# Elastic contraction of a released film by surface stress

## Statement

A film of thickness $h$ has face 1 at $z=+h/2$ and face 2 at $z=-h/2$. The faces carry isotropic surface stresses $f_1$ and $f_2$. A surface stress is the tangential force per unit length transmitted across a line in the face, positive in tension. Strains are counted from the unstressed bulk lattice at the same temperature and are positive in extension. The premises are:

1. The interior is homogeneous and linearly elastic. An equal biaxial stress $\sigma$ in the plane produces the strain $\sigma/M$ in every in-plane direction, the normal strain $-\eta\sigma/M$ and no shear. $M$ is the biaxial modulus.
2. The surface stresses are uniform and independent of strain and thickness.
3. The film is released: it has no support, and its rim carries neither load nor surface stress. It is wide compared with $h$, and the rim conditions are imposed on the resultant force and moment.
4. Strains and slopes are small and the deflection is small compared with $h$, so equilibrium is written for the flat film.
5. There is no other source of stress.

**Contraction and curl.** With $F=f_1+f_2$ and $\Delta=f_1-f_2$, the in-plane strain is $\varepsilon(z)=\varepsilon_0-\kappa z$, where

$$\varepsilon_0=-\frac{f_1+f_2}{Mh},\qquad \kappa=\frac{6\,(f_1-f_2)}{Mh^2}.\tag{1}$$

Here $\varepsilon_0$ is both the mid-plane strain and the thickness average of the strain. The curvature $\kappa$ is positive when face 1 is concave. For a cubic crystal with its [111] axis along $z$,

$$M=\frac{18BC_{44}}{3B+4C_{44}},\qquad B=\frac{C_{11}+2C_{12}}{3}.\tag{2}$$

**Inversion.** Let $n$ films with thicknesses $h_i$, not all equal, share the same $f_1$ and $f_2$. For each film the thickness-averaged in-plane lattice spacing is read as a fractional deviation $e_i$ from a reference spacing. An unknown mismatch between that reference and the bulk lattice adds a constant $b$, so to first order in the strains

$$e_i=b-\frac{F}{M}\,x_i,\qquad x_i=\frac1{h_i}.\tag{3}$$

Let $\bar x$ be the mean of the $x_i$, and define

$$W=\sum_i(x_i-\bar x)^2,\qquad c_i=\frac{x_i-\bar x}{W},\qquad d_i=\frac1n-\bar x\,c_i .$$

Least squares with equal weights, together with the curvature $\kappa$ of film $i=1$, gives

$$F=-M\sum_i c_ie_i,\qquad b=\sum_i d_ie_i,\qquad \Delta=\frac{Mh_1^2\kappa}{6},\qquad f_{1,2}=\frac{F\pm\Delta}{2}.\tag{4}$$

**Errors.** Let $\delta$ denote the value used or inferred minus the true value. To first order in the errors,

$$\frac{\delta F}{F}=-\frac MF\sum_i c_i\,\delta e_i+\sum_i c_ix_i^2\,\delta h_i+\frac{\delta M}{M},\tag{5}$$

$$\frac{\delta\Delta}{\Delta}=\frac{\delta\kappa}{\kappa}+2\,\frac{\delta h_1}{h_1}+\frac{\delta M}{M},\tag{6}$$

and the fitted contraction of film 1, $\varepsilon_0=-F/(Mh_1)$, has the error

$$\frac{\delta\varepsilon_0}{\varepsilon_0}=\frac{\delta F}{F}-\frac{\delta h_1}{h_1}-\frac{\delta M}{M}.\tag{7}$$

## Problem: a gold membrane and four thicker companions

Five released single-crystal Au(111) discs at room temperature are taken to satisfy the premises. The readings and their uncertainties are made for this exercise and rounded as data are, so the surface stresses inferred from them belong to the exercise and are no measurement on gold.

| Film $i$ | Thickness $h_i$ (nm) | Reading $e_i$ (%) |
|---|---|---|
| 1 | 10.0 | −0.256 |
| 2 | 14.0 | −0.185 |
| 3 | 20.0 | −0.119 |
| 4 | 30.0 | −0.079 |
| 5 | 50.0 | −0.037 |

Film 1 curls with face 1 concave, and its curvature is $\kappa$ = 32 mm⁻¹. The following errors have zero mean and are mutually independent:

- Each strain reading has the standard uncertainty $\sigma_e$ = 0.004 %, in the units of the table.
- Each thickness has the error $\delta h_i=t_i+t$. The individual part $t_i$ has the standard uncertainty $\sigma_h$ = 0.2 nm. The part $t$, a zero error common to all five films, has $\sigma_t$ = 0.3 nm.
- The curvature has the standard uncertainty $\sigma_\kappa$ = 2 mm⁻¹.
- $B$ and $C_{44}$ each have an assumed relative standard uncertainty $u$ = 2 %.

The elastic constants of gold are the compiled room-temperature values listed by Blaschke: $C_{11}$ = 192.44 GPa, $C_{12}$ = 162.98 GPa and $C_{44}$ = 42 GPa.

The task is to find $f_1$, $f_2$, the offset $b$ and the contraction of the 10.0 nm membrane, each with its standard uncertainty.

## Solution

Equation (2) gives $B$ = 172.8 GPa and $M$ = 190.3 GPa. The thicknesses give $\bar x$ = 0.0550 nm⁻¹ and $W$ = 0.00401 nm⁻². The next table lists the weights of (4) and the residuals, each of which is the reading minus the fitted line (3). Its last column is the standard deviation $s_i$ that the reading error and the individual thickness error give to a point, from (10) below.

| Film $i$ | $c_i$ (nm) | $d_i$ | Residual (%) | $s_i$ (%) |
|---|---|---|---|---|
| 1 | 11.22 | -0.417 | 0.0025 | 0.0068 |
| 2 | 4.10 | -0.026 | -0.0047 | 0.0049 |
| 3 | -1.23 | 0.268 | 0.0026 | 0.0042 |
| 4 | -5.39 | 0.496 | -0.0030 | 0.0040 |
| 5 | -8.71 | 0.678 | 0.0025 | 0.0040 |

Every residual is smaller in magnitude than its $s_i$, so the readings are consistent with the $1/h$ law. The inferred parameters are:

| Quantity | Value | Standard uncertainty |
|---|---|---|
| $F$ (N/m) | 5.21 | 0.27 |
| $\Delta$ (N/m) | 0.102 | 0.010 |
| $f_1$ (N/m) | 2.66 | 0.14 |
| $f_2$ (N/m) | 2.55 | 0.13 |
| $b$ (%) | 0.015 | 0.005 |
| $\varepsilon_0$ of film 1 (%) | -0.274 | 0.007 |

Both faces are in tension. They hold the interior of film 1 under a mean biaxial compression of magnitude $F/h_1$ = 521 MPa. The deflection at distance $r$ from the centre is $\kappa r^2/2$, so premise 4 requires the radius of this disc to be small compared with $\sqrt{2h_1/\kappa}$ = 790 nm.

The error budget follows from (11)–(13) below. Its entries are relative standard uncertainties in percent, and each column adds in quadrature.

| Source | $F$ | $\Delta$ | $\varepsilon_0$ of film 1 |
|---|---|---|---|
| Strain readings | 2.3 | 0 | 2.3 |
| Individual thickness errors | 2.3 | 4.0 | 0.5 |
| Common thickness error | 3.6 | 6.0 | 0.6 |
| Modulus | 1.6 | 1.6 | 0 |
| Curvature | 0 | 6.2 | 0 |
| Total | 5.1 | 9.7 | 2.4 |

## Proof of the contraction law

Take an interior stress $\sigma_{xx}=\sigma_{yy}=M(\varepsilon_0-\kappa z)$, with all other components zero, where $x$ and $y$ are Cartesian coordinates in the plane. This stress has no divergence and exerts no traction on the faces. A uniform surface stress on a flat face requires no traction either, so the interior and both faces are in equilibrium. The strains required by premise 1 derive from the displacement

$$u_x=(\varepsilon_0-\kappa z)\,x,\qquad u_y=(\varepsilon_0-\kappa z)\,y,\qquad u_z=\frac{\kappa}{2}(x^2+y^2)-\eta\left(\varepsilon_0z-\frac{\kappa z^2}{2}\right),$$

whose shear strains vanish. The field is therefore compatible, and $\kappa$ is the curvature of the mid-plane.

A cut normal to the plane crosses the interior and both faces. The force and the moment about the mid-plane that it transmits per unit length are

$$N=\int_{-h/2}^{h/2}\sigma_{xx}\,dz+f_1+f_2=Mh\,\varepsilon_0+F,\tag{8}$$

$$L=\int_{-h/2}^{h/2}\sigma_{xx}\,z\,dz+\frac h2\,(f_1-f_2)=-\frac{Mh^3\kappa}{12}+\frac{h\Delta}{2}.$$

Both are the same for every position and direction of the cut, and both vanish at a free rim. Setting $N=0$ and $L=0$ gives (1). The curvature drops out of (8), so unequal faces leave the mid-plane strain dependent on their sum alone. Equation (8) also shows why release is a premise: a membrane held at $\varepsilon_0=0$ by a frame carries the tension $N=F$ instead of contracting.

## Proof of the modulus

With the unit normal $\mathbf n=(1,1,1)/\sqrt3$, the biaxial stress tensor is $\sigma(\mathbf 1-\mathbf{nn})$. In the cube axes its diagonal components are $2\sigma/3$ and its off-diagonal components are $-\sigma/3$. Hooke's law for a cubic crystal gives diagonal strain components $p$ and off-diagonal tensor components $q$, with

$$p=\frac{2\sigma/3}{C_{11}+2C_{12}}=\frac{2\sigma}{9B},\qquad q=\frac{-\sigma/3}{2C_{44}}=-\frac{\sigma}{6C_{44}}.$$

The strain tensor is thus $(p-q)\mathbf 1+3q\,\mathbf{nn}$. It has the value $p-q$ in every direction of the plane, the value $p+2q$ along the normal and no shear between them, as premise 1 demands. Hence

$$\frac1M=\frac{p-q}{\sigma}=\frac{2}{9B}+\frac{1}{6C_{44}},\qquad \eta=-\frac{p+2q}{p-q}=\frac{2(3B-2C_{44})}{3B+4C_{44}},$$

which proves (2). Logarithmic differentiation of (2) gives

$$\frac{\delta M}{M}=w\,\frac{\delta B}{B}+(1-w)\,\frac{\delta C_{44}}{C_{44}},\qquad w=\frac{4C_{44}}{3B+4C_{44}}.$$

For gold $w$ = 0.245. The relative standard uncertainty of $M$ is $m=u\sqrt{w^2+(1-w)^2}$ = 1.6 %.

## Proof of the inversion and its errors

Minimise $\sum_i(e_i-b+Fx_i/M)^2$. The derivative with respect to $b$ vanishes when $b=\bar e+F\bar x/M$, where $\bar e$ is the mean reading. With this $b$, the derivative with respect to $F$ vanishes when $\sum_i(x_i-\bar x)e_i+FW/M=0$. These two conditions are the first two formulas of (4), and the third is (1) solved for $\Delta$. By their definitions the weights obey

$$\sum_i c_i=0,\qquad \sum_i c_ix_i=1,\qquad \sum_i d_i=1,\qquad \sum_i d_ix_i=0.\tag{9}$$

A thickness error changes $x_i$ by $-x_i^2\,\delta h_i$. Written with the recorded $x_i$ and the true $b$, $F$ and $M$, the recorded readings are therefore $e_i=b-Fx_i/M+g_i$, where

$$g_i=\delta e_i-\frac FM\,x_i^2\,\delta h_i,\qquad s_i^2=\sigma_e^2+\left(\frac FM\,x_i^2\sigma_h\right)^2.\tag{10}$$

Here $s_i^2$ is the variance of the part of $g_i$ that is independent from film to film. By (9), $\sum_i c_ie_i=-F/M+\sum_i c_ig_i$. Multiplying by $-(M+\delta M)$ and keeping first-order terms gives (5). In the same way $\delta b=\sum_i d_ig_i$. Equations (6) and (7) are the logarithmic differentials of $Mh_1^2\kappa/6$ and $-F/(Mh_1)$.

The variances of independent errors add. The common error $t$ is a single variable, so its coefficients are summed over the films before squaring. With $Q=\sum_i c_ix_i^2$ = 0.121 nm⁻¹,

$$\frac{\sigma_F^2}{F^2}=\frac{M^2\sigma_e^2}{F^2W}+\sigma_h^2\sum_i c_i^2x_i^4+Q^2\sigma_t^2+m^2,\tag{11}$$

$$\frac{\sigma_\Delta^2}{\Delta^2}=4x_1^2\sigma_h^2+4x_1^2\sigma_t^2+m^2+\frac{\sigma_\kappa^2}{\kappa^2},\tag{12}$$

$$\frac{\sigma_{\varepsilon_0}^2}{\varepsilon_0^2}=\frac{M^2\sigma_e^2}{F^2W}+\sigma_h^2\Big[(c_1x_1^2-x_1)^2+\sum_{i>1}c_i^2x_i^4\Big]+(Q-x_1)^2\sigma_t^2,\tag{13}$$

where $\sum_i c_i^2=1/W$ has been used. The square roots of the terms, in order, are the nonzero entries of the budget. The offset has the variance

$$\sigma_b^2=\sum_i d_i^2s_i^2+\Big(\frac FM\,\sigma_t\sum_i d_ix_i^2\Big)^2 .$$

The errors $t_1$, $t$ and $\delta M$ enter both (5) and (6). Multiplying their coefficients gives the covariance of $F$ and $\Delta$, and with it the variances of the two surface stresses:

$$V=F\Delta\left(2c_1x_1^3\sigma_h^2+2x_1Q\,\sigma_t^2+m^2\right),\qquad \sigma_{f_1,f_2}^2=\frac{\sigma_F^2+\sigma_\Delta^2\pm2V}{4}.$$

## Consequences

**The difference is resolved although the error bars overlap.** The covariance of $f_1$ and $f_2$ is $(\sigma_F^2-\sigma_\Delta^2)/4$, which corresponds to a correlation coefficient of 0.9985. The difference $\Delta$ is smaller than the uncertainty of either surface stress, yet it is 10 times its own uncertainty, because the error of $F$ cancels in it.

**The thickness zero is the largest source of error in the sum.** By (9) a constant added to all readings leaves $F$ unchanged, but a constant added to all thicknesses changes it by the fraction $Qt$. Error-free strain readings would still leave $F$ uncertain by 4.6 %. The contraction is known with a smaller relative uncertainty than $F$, since the modulus cancels in (7) and the coefficient of $t$ falls from $Q$ to $Q-x_1$.

**A single in-plane reading cannot separate surface stress from the reference offset.** The estimate $-Mh_ie_i$, which omits $b$, differs from $F$ by $-Mh_ib$ according to (3). With the fitted offset this bias is -0.29 N/m for film 1 and -1.45 N/m for film 5.

The fit (3) to all five readings is compared in the figure with two lines that omit $b$, each drawn against $1/h$ from the origin through the fitted value of a single film. The readings follow the fit, whose slope $-F/M$ gives $F$ = 5.21 N/m with $M$ = 190.3 GPa and whose intercept is $b$ = 0.015 %. The lines through the origin are too shallow, slightly for film 1 and markedly for film 5, where the offset is a larger fraction of the contraction.

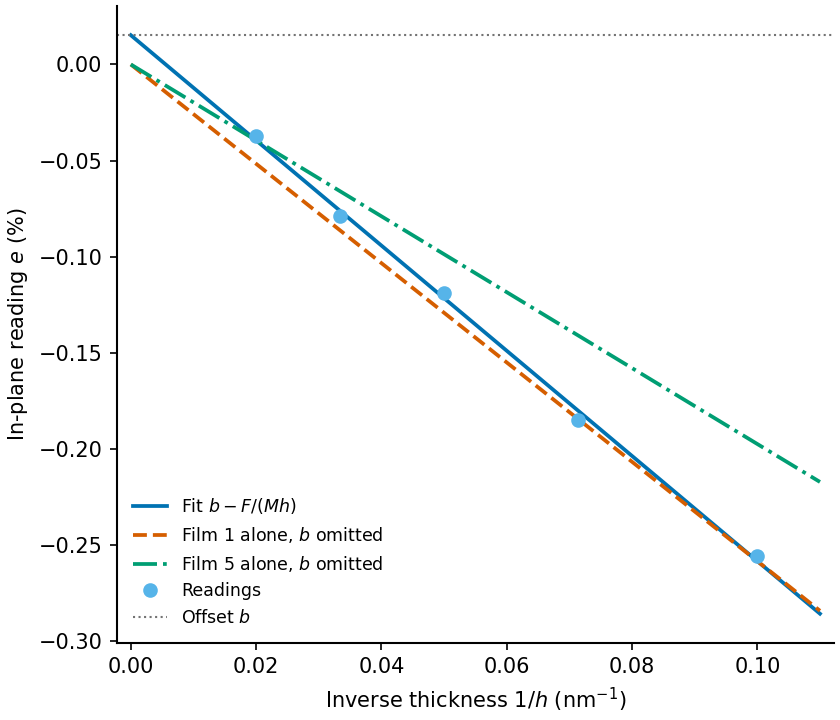

**A surface stiffness acts on the strain readings as a thickness zero does.** Relax premise 2 so that the faces carry $f_1+S\varepsilon(h/2)$ and $f_2+S\varepsilon(-h/2)$, with the same stiffness $S$. Equation (8) becomes $N=(Mh+2S)\varepsilon_0+F$, and the released film takes the strain

$$\varepsilon_0=-\frac{F}{M\,(h+2S/M)}.$$

An analysis with (3) then makes the common thickness error $t=-2S/M$. The strain readings cannot distinguish the two effects, and the stated $\sigma_t$ is equivalent to a stiffness of magnitude $M\sigma_t/2$ = 29 N/m.